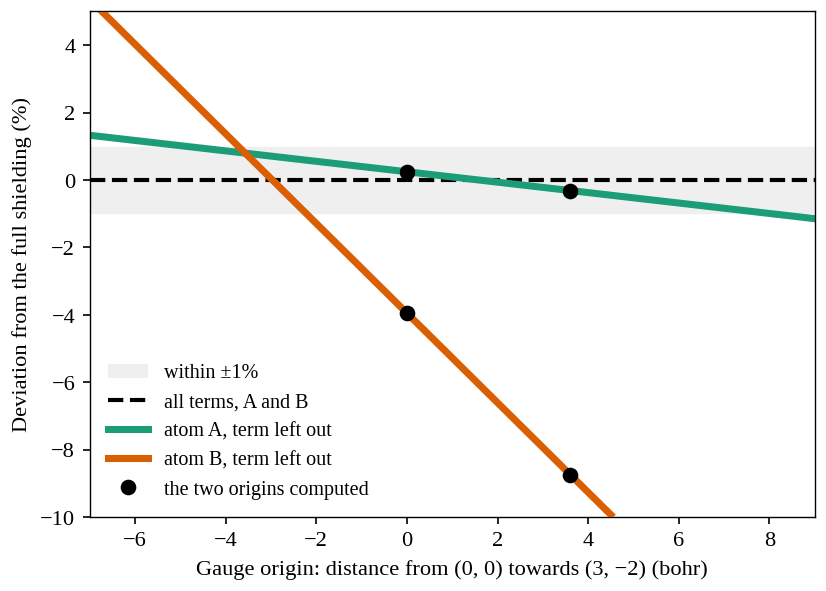

A magnetic field sets the electrons around a nucleus circulating, and their currents change the field that the nucleus feels. The fractional reduction is called the shielding. To calculate it, one describes the uniform field $\mathbf B$ by a vector potential,

$$\mathbf A=\tfrac12\,\mathbf B\times(\mathbf r-\mathbf d),$$

where $\mathbf r$ is the position in space and $\mathbf d$ is a point called the **gauge origin**. Every choice of $\mathbf d$ describes the same field, so no choice may alter the shielding. The dashed line in the figure obeys this rule: the horizontal axis moves the gauge origin, and the full result stays where it is.

The full result is a sum of several terms, and each term by itself does depend on $\mathbf d$. Only their changes cancel. Leave one term out, and the remainder drifts by exactly the amount that the missing term would have cancelled. The two coloured lines show this drift for a model with eight independent electrons in two attractive wells, A and B, on a flat grid. It is not a real molecule, but its full shieldings are known accurately enough to judge a shortcut.

The shortcut concerns orbitals that have been made smoother near the nuclei to simplify the calculation. The rule for measuring the overlap of two such orbitals depends on the magnetic field. Filled orbitals that were orthogonal without the field therefore overlap slightly once it is on, and removing this overlap adds a small term to the current. The simple formula omits that term.

When is the simple formula good enough? Let us accept an error of 1% either way, the grey band. The missing term changes in proportion to the shift of the gauge origin, so the lines are straight and two computed origins fix each of them. Between its two black dots the orange line, for atom B, falls by about 4.8 percentage points over 3.6 bohr (1 bohr is 0.53 Å). Its slope is thus about $-1.3$ percentage points per bohr, and it crosses the band, 2 points high, within

$$\frac{2}{4.8/3.6}\ \text{bohr}=1.5\ \text{bohr}.$$

That is about half the distance between the two wells. To place this stretch on the axis, find where the orange line meets the dashed one and go 0.75 bohr to either side. Neither of the computed origins lies inside it.

The same sum for atom A, whose line falls by only about 0.55 points between its dots, gives a stretch of roughly 13 bohr. Follow the teal line to the two places where it leaves the band, and you will see that the whole of B's stretch lies between them. Atom B therefore sets the limit for both:

> Along this line of origins, the simple formula is good to 1% for both atoms from about $-3.7$ to $-2.2$ bohr.

The range belongs to this model and to this way of smoothing the orbitals. With a milder smoothing the missing term at B shrinks to little more than a third at both computed origins, and the range for B widens accordingly.

Within the range, the missing term is small because it is changing sign. To the right of the orange zero the simple formula gives too little shielding, so the missing term is positive there; to the left it is negative. Nothing physical happens to the atom at the crossing, since the gauge origin is only a choice in the description.

This suggests a test for any formula of this kind: move the gauge origin and calculate again. A result that shifts reveals that something is missing, even if the true value is unknown. The size of the shift gives the slope, and hence the *width* of the acceptable range. Its *position* requires the height of the dashed line, and for that the full formula must be evaluated at least once.